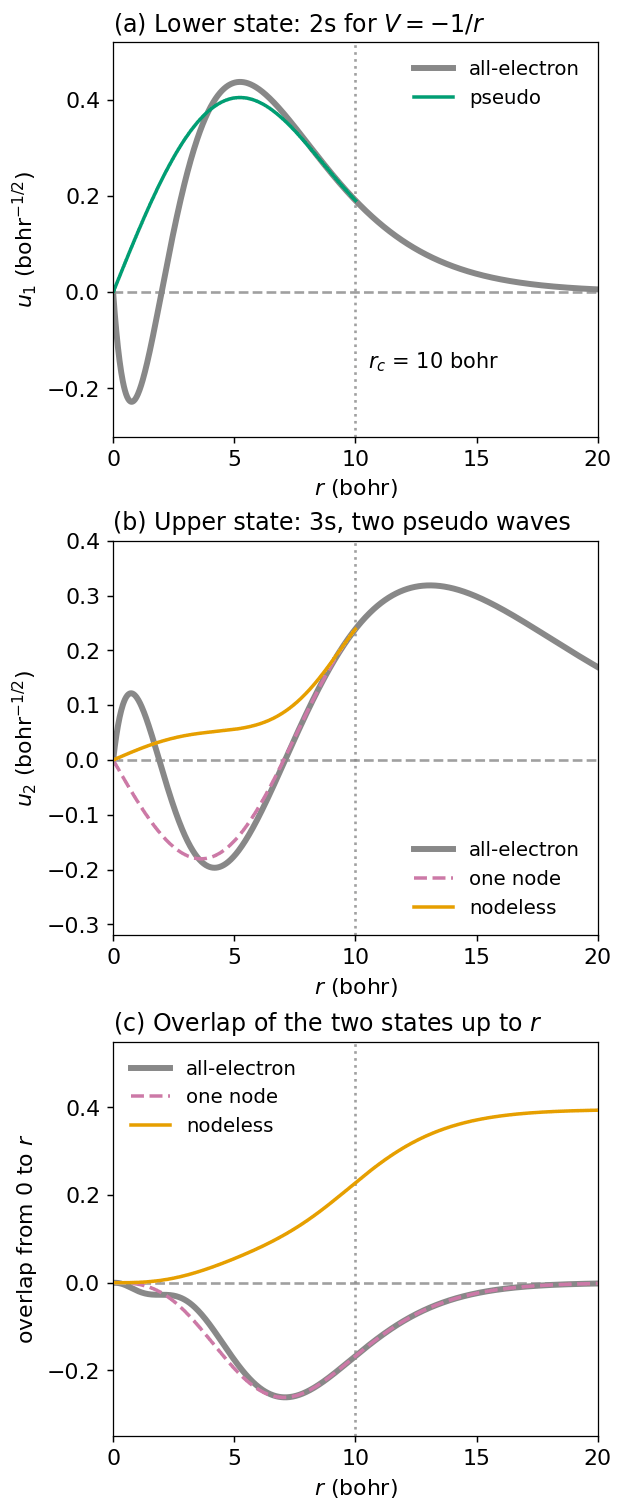

**Examiner:** These are hydrogen's exact 2s and 3s radial waves, standing in for a semicore and a valence state. What does panel (a) do to the lower one?

**Student:** Inside the matching radius $r_c$, the green pseudo wave replaces the grey one. It is smoother and has lost the node. Beyond $r_c$ nothing changes.

**Examiner:** And panel (b)?

**Student:** It offers two replacements for 3s. The pink one keeps the outer node, roughly in place; the orange one has none.

**Examiner:** Panel (c) accumulates the product of the lower and upper waves outwards from the nucleus. Why does the grey curve turn upwards where it does?

**Student:** Straight above, in (b), 3s crosses zero for the last time. From there on both waves are positive, and the product pays back the negative overlap. The total returns to zero: the states are orthogonal.

**Examiner:** Now the orange curve.

**Student:** It never goes negative and ends near 0.4. Much of that builds up beyond $r_c$, so a correction confined to the sphere can't restore orthogonality.

**Examiner:** Compare orange with grey to the right of the dotted line.

**Student:** They climb in parallel. So the outer rise is genuine, and grey needs it to reach zero. The discrepancy is already complete at $r_c$: $-0.17-0.23=-0.40$. A correction inside the sphere can supply exactly that.

**Examiner:** The projector augmented-wave method has one: it adds to the pseudo overlap the difference between the true and pseudo overlaps inside $r_c$. How much must it add for pink?

**Student:** Practically nothing. Pink meets grey at the dotted line.

**Examiner:** Pink was tuned to do so. Could a cleverer nodeless 3s manage that too, with green kept as its partner?

**Student:** No. Two positive waves put the curve above zero at $r_c$, while grey sits at $-0.17$. Any nodeless choice needs a negative correction larger than 0.17 in size. The node is optional only if the augmentation takes over its work.